# Poole–Frenkel gate leakage with detailed balance: one trap between two reservoirs

A polar barrier carries an electric field when no voltage is applied. An emission law that depends on the field alone then predicts a current in equilibrium. One trap level, coupled to the gate on one side and to the channel on the other, is enough to find the missing term in closed form.

## 1. The field in the barrier

Let $q>0$ be the elementary charge, $k$ Boltzmann's constant and $T$ the common temperature of all parts. Energies are electron energies. The coordinate $x$ runs from the gate at $x=0$ through the barrier to the channel at $x=d$. A reverse bias $V_r>0$ makes the gate negative, so the electrochemical potentials of gate and channel obey

$$\mu_g-\mu_c=qV_r,\qquad v\equiv\frac{qV_r}{kT}.$$

The current density $J$ counts as positive when electrons move from gate to channel.

The barrier is uniform, with static relative permittivity $\varepsilon_s$. Its interface with the channel holds a fixed positive polarisation charge $qN_p$ per area and a two-dimensional electron gas of density $n_s$. The GaN below this sheet is taken to be field-free.

**Predict.** At zero bias the electron density is $n_0<N_p$. Is there a field in the barrier, and which way does it push an electron?

Gauss's law gives the field strength $F=q(N_p-n_s)/(\varepsilon_s\varepsilon_0)$. At zero bias this is

$$F_0=\frac{q(N_p-n_0)}{\varepsilon_s\varepsilon_0}>0. \tag{1}$$

The net positive sheet attracts electrons, so the conduction-band edge falls toward the channel:

$$E_C(x)=\mu_g+\Phi_B-qFx,$$

where $\Phi_B$ is the Schottky barrier height. We take both $\Phi_B$ and the height $E_b=E_C(d)-\mu_c$ at the channel side to be independent of bias. It follows that $E_b=\Phi_B-qF_0d$ and

$$F(V_r)=F_0+\frac{V_r}{d}. \tag{2}$$

The electron gas is used up at $V_p=qn_0d/(\varepsilon_s\varepsilon_0)$, so the model is restricted to $V_r<V_p$.

## 2. Emission in one direction

Place $N_t$ independent donor traps per area next to the gate, at $x=0$. Each has one level $E_t$, counted without spin degeneracy, and is neutral when filled and positive when empty. The level lies a depth $E_d$ below the band edge, so its height above the gate Fermi level is

$$\Delta=E_t-\mu_g=\Phi_B-E_d.$$

The model omits image forces and the contribution of the trap charge to $F$. An escaping electron moves along $x$ and feels the empty donor through the high-frequency relative permittivity $\varepsilon_\infty$:

$$U(x)=E_C(0)-qFx-\frac{q^2}{4\pi\varepsilon_\infty\varepsilon_0x}.$$

**Predict.** With what power of $F$ does the maximum of $U$ sink below $E_C(0)$?

Setting $dU/dx=0$ locates the maximum at $x_m$. There the field term and the Coulomb term are equal, so the lowering $\delta$ is twice either of them:

$$x_m=\sqrt{\frac{q}{4\pi\varepsilon_\infty\varepsilon_0F}},\qquad \delta=2qFx_m=\sqrt{\frac{q^3F}{\pi\varepsilon_\infty\varepsilon_0}}. \tag{3}$$

The lowering grows as the square root of the field. We take release to be thermally activated over this maximum, with a constant attempt frequency $\nu$:

$$r(F)=\nu\exp\left[-\frac{E_d-\delta(F)}{kT}\right]. \tag{4}$$

The premises of this rate are $x_m<d$, $\delta<E_d$, and $E_b\gg kT$, the last so that the receiving states may be treated as empty. If the gate holds the trap occupation at its own Fermi value $f$, the emitted electrons carry the Poole–Frenkel current density

$$J_{PF}(F)=qN_tf\,r(F),\qquad f=\frac{1}{1+e^{\Delta/kT}}. \tag{5}$$

**Predict.** Can Eq. (5) be the net current at $V_r=0$?

It cannot, because $J_{PF}(F_0)>0$. A net current between two reservoirs of equal temperature and equal electrochemical potential would violate the second law of thermodynamics. Equation (5) is a one-way flux, and a return flux must cancel it in equilibrium.

## 3. Four rates

A trap has two states, empty and filled, and two partners, so there are four transitions.

| Transition | Trap before | Rate |
|---|---|---|
| gate to trap | empty | $a$ |
| trap to gate | filled | $b$ |
| trap to channel | filled | $r$ |
| channel to trap | empty | $c$ |

Each reservoir stays in internal equilibrium, and the band states beyond the maximum count as part of the channel. The rates of one link do not depend on the presence of the other link. A trap coupled to a single reservoir must then settle at the Fermi occupation of that reservoir, which is the condition of detailed balance:

$$\frac ab=e^{(\mu_g-E_t)/kT},\qquad \frac cr=e^{(\mu_c-E_t)/kT}. \tag{6}$$

Write $\Gamma=a+b$ for the rate of exchange with the gate, taken to be independent of bias. Then

$$a=\Gamma f,\qquad b=\Gamma(1-f),\qquad c=r\,e^{-\Delta/kT-v}. \tag{7}$$

**Predict.** The field speeds up release by the factor $e^{\delta/kT}$. What does the same lowering do to capture?

It speeds up capture by the same factor. Inserting Eq. (4) into Eq. (7) gives

$$c=\nu\exp\left[-\frac{\Phi_B-\delta+qV_r}{kT}\right].$$

The energy in the numerator is the height of the maximum above $\mu_c$. Electrons going in either direction cross the same maximum, and its position cancels from the ratio $c/r$.

Now divide the second relation of Eq. (6) by the first. The trap level cancels too:

$$\frac{bc}{ar}=e^{-v}. \tag{8}$$

The product $ar$ belongs to the sequence that carries an electron from gate to channel, and $bc$ belongs to the reverse sequence. Their ratio is fixed by bias and temperature.

## 4. The closed-form solution

Let $p$ be the probability that a trap is filled. It obeys the master equation

$$\frac{dp}{dt}=(a+c)(1-p)-(b+r)\,p,$$

whose steady state is

$$p=\frac{a+c}{a+b+c+r}. \tag{9}$$

**Predict.** The net current through the channel link is $J=qN_t[\,rp-c(1-p)\,]$. Which products of rates survive when Eq. (9) is inserted?

The numerator is $r(a+c)-c(b+r)$. The terms $rc$ cancel, since capture followed by release returns the electron to the channel. What remains is

$$J=qN_t\,\frac{ar-bc}{a+b+c+r}. \tag{10}$$

The gate link gives the same value, $qN_t[\,a(1-p)-bp\,]$, as charge conservation requires. Factor out $ar$, use Eq. (8), and put $a=\Gamma f$:

$$J=\eta\,J_{PF}\big(F(V_r)\big)\left[1-e^{-qV_r/kT}\right],\qquad \eta=\frac{\Gamma}{\Gamma+r+c}. \tag{11}$$

No rate has been assumed small in reaching Eq. (11). Emission is the single rate-limiting step when exchange with the gate is fast, $\Gamma\gg r+c$. In the limit $\Gamma\to\infty$ we have $\eta\to1$ and

$$\boxed{J=J_{PF}\big(F(V_r)\big)\left[1-e^{-qV_r/kT}\right]} \tag{12}$$

At finite $\Gamma$ the current falls short of Eq. (12) by the fraction $1-\eta=(r+c)/(\Gamma+r+c)$.

## 5. The conductance at zero bias

**Predict.** Both $J_{PF}$ and the bracket vary with $V_r$. Does the slope $dJ_{PF}/dF$ enter the conductance at $V_r=0$?

It does not. In the product rule, the derivative of $\eta J_{PF}$ multiplies the bracket, which vanishes at zero bias. The bracket itself has slope $q/kT$ there. The conductance per area of the model is therefore $\eta_0G_0$, where $\eta_0$ is $\eta$ at zero bias and

$$G_0=\frac{q\,J_{PF}(F_0)}{kT}. \tag{13}$$

In the rate-limited case the conductance is $G_0$, and it measures the two opposed fluxes that cancel in equilibrium.

**Predict.** The difference $J_{PF}(F)-J_{PF}(F_0)$ also vanishes at zero bias. Does it have the right slope?

Equation (3) gives $d\delta/dF=qx_m$, and Eq. (2) gives $dF/dV_r=1/d$. The slope of the difference at zero bias is thus $G_0\,x_m(F_0)/d$, which is too small because $x_m<d$. The subtraction treats the return flux as constant. According to Eq. (12) that flux is $J_{PF}e^{-v}$, and

$$\frac{d}{dV_r}\ln\left(J_{PF}\,e^{-v}\right)=-\frac{q}{kT}\left(1-\frac{x_m}{d}\right)<0.$$

Of the conductance $G_0$, the fraction $x_m/d$ comes from increased emission and the fraction $1-x_m/d$ from reduced return.

## 6. Numbers for a model gate

Take a model of an Al$_{0.25}$Ga$_{0.75}$N/GaN gate at $T$ = 200 K and $V_r$ = 1 V. All parameters in the following table are assumed, so the results belong to the model and are not properties of the alloy.

| Assumed parameter | Value |
|---|---|
| thickness $d$ | 20 nm |
| permittivities $\varepsilon_s$ and $\varepsilon_\infty$ | 10 and 5 |
| polarisation sheet density $N_p$ | 1.2 × 10¹³ cm$^{-2}$ |
| zero-bias electron density $n_0$ | 10¹³ cm$^{-2}$ |
| barrier height $\Phi_B$ | 0.9 eV |
| trap depth $E_d$ | 0.8 eV |
| trap density $N_t$ | 10¹¹ cm$^{-2}$ |
| attempt frequency $\nu$ | 10¹³ s$^{-1}$ |
| gate exchange rate $\Gamma$ | 10⁶ s$^{-1}$ |

The thermal energy is 17.2 meV, and the occupation set by the gate is $f$ = 0.00301. The chosen bias lies below $V_p$ = 3.62 V, and $E_b/kT$ = 10.2. Equations (1) to (4) give:

| Quantity | Zero bias | 1 V |
|---|---|---|
| $F$ (V/cm) | 3.62 × 10⁵ | 8.62 × 10⁵ |
| $x_m$ (nm) | 2.82 | 1.83 |
| $\delta$ (eV) | 0.204 | 0.315 |
| $r$ (s$^{-1}$) | 0.00968 | 6.04 |

The conditions $x_m<d$ and $\delta<E_d$ hold at both ends of the range and, since both quantities are monotonic in $F$, in between.

**Predict.** Does the bracket matter at 1 V? Does it matter at 0.001 V?

The next table lists the current from Eq. (11), together with its fractional shortfall from Eq. (12).

| $V_r$ (V) | $J_{PF}$ (A/cm²) | $1-e^{-v}$ | $J$ (A/cm²) | $1-\eta$ |
|---|---|---|---|---|
| 0 | 4.67 × 10⁻¹³ | 0 | 0 | 9.71 × 10⁻⁹ |
| 0.001 | 4.71 × 10⁻¹³ | 0.0564 | 2.66 × 10⁻¹⁴ | 9.79 × 10⁻⁹ |
| 0.01 | 5.07 × 10⁻¹³ | 0.440 | 2.23 × 10⁻¹³ | 1.05 × 10⁻⁸ |
| 0.1 | 1.03 × 10⁻¹² | 0.997 | 1.03 × 10⁻¹² | 2.14 × 10⁻⁸ |
| 1 | 2.91 × 10⁻¹⁰ | 1 | 2.91 × 10⁻¹⁰ | 6.04 × 10⁻⁶ |

At 1 V we have $v$ = 58.0. The return flux is the fraction 6.3 × 10⁻²⁶ of the forward flux, so the bracket equals 1 to all printed figures. Barrier lowering has raised $J_{PF}$ by a factor of 624 over its zero-bias value.

At 0.001 V the uncorrected law overstates the current by a factor of 17.7. The return flux drops to one hundredth of the forward flux at $V_r=(kT/q)\ln100$ = 79.4 mV, a bias that contains no trap parameter.

Equation (13) gives $G_0$ = 2.71 × 10⁻¹¹ S/cm². The subtraction of Section 5 would give 3.82 × 10⁻¹² S/cm², which is 0.141 times that value.

## 7. Comparison with the general statement

Now allow any number of levels. Suppose that one step limits the current, that all states $i$ on its gate side are in equilibrium with the gate, and that all states $j$ on its channel side are in equilibrium with the channel. Their occupations $f_i$ and $f_j$ are Fermi functions with $\mu_g$ and $\mu_c$ respectively. Let the rate $w_{ij}$ from $i$ to $j$ obey detailed balance at the prevailing field:

$$\frac{w_{ji}}{w_{ij}}=e^{(E_j-E_i)/kT}.$$

**Predict.** Does the ratio of backward to forward flux differ from one pair of states to another?

For a Fermi function, $f_i/(1-f_i)=e^{(\mu_g-E_i)/kT}$, and likewise for $j$. Hence

$$\frac{w_{ji}f_j(1-f_i)}{w_{ij}f_i(1-f_j)}=e^{(E_j-E_i)/kT}\,e^{(\mu_c-E_j)/kT}\,e^{(E_i-\mu_g)/kT}=e^{-v}.$$

The ratio is the same for every pair, so it survives the sum over pairs. If the total forward flux is $J_{PF}(F)$, Eq. (12) follows. Equation (13) follows too for any $J_{PF}$ that is differentiable at $F_0$, including one with a prefactor proportional to $F$.

The general argument assumes that the whole drop $qV_r$ falls across one step. The single-trap model calculates how the drop is shared. Define the electrochemical potential $\mu_t$ of the trap by $p/(1-p)=e^{(\mu_t-E_t)/kT}$. Equations (6), (8) and (9) give

$$\mu_g-\mu_t=kT\ln\frac{1+r/b}{1+(r/b)\,e^{-v}}. \tag{14}$$

This vanishes as $\Gamma\to\infty$, which recovers the premise of the general statement. With the assumed parameters at 1 V it is 1.04 × 10⁻⁷ eV.

**Predict.** Slow the gate exchange to an assumed $\Gamma$ = 1 s$^{-1}$. Which survives, the bracket or the Poole–Frenkel prefactor?

The bracket survives, because Eq. (11) holds for any $\Gamma$. The prefactor acquires a bias-dependent $\eta$, which is 0.990 at zero bias and 0.142 at 1 V, where release has become faster than gate exchange. At that bias the gate link takes 33.7 meV of the drop, and the current is 4.14 × 10⁻¹¹ A/cm² instead of the 2.91 × 10⁻¹⁰ A/cm² of Eq. (12). Since $r/(\Gamma+r+c)<1$, the current cannot exceed the supply from the gate, $qN_tf\Gamma$ = 4.83 × 10⁻¹¹ A/cm². A step that limits the current at zero bias can thus cease to do so as the field rises, and Eq. (12) requires $\Gamma\gg r+c$ at each bias where it is used.

The reverse bias $V_r$ is varied in the plot, which compares $J_{PF}$ with the net current of Eq. (11) for fast gate exchange, $\Gamma$ = 10⁶ s$^{-1}$, and slow gate exchange, $\Gamma$ = 1 s$^{-1}$, at $T$ = 200 K and with the other parameters of Section 6. Below about 79.4 mV the return flux matters, and both net currents eventually fall in proportion to $V_r$ while $J_{PF}$ levels off at its zero-bias value. At higher bias the current with fast exchange follows $J_{PF}$, whereas the current with slow exchange saturates at the supply $qN_tf\Gamma$.

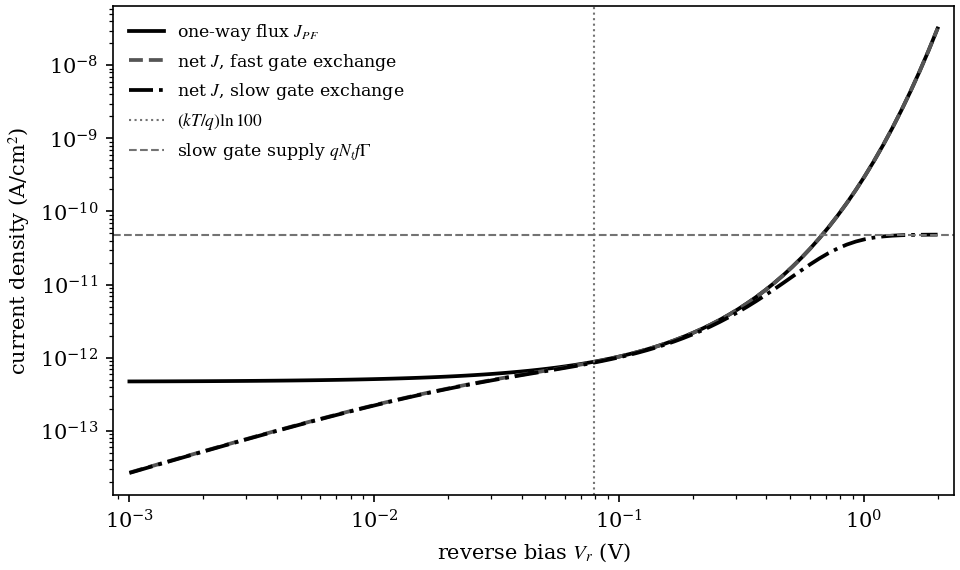

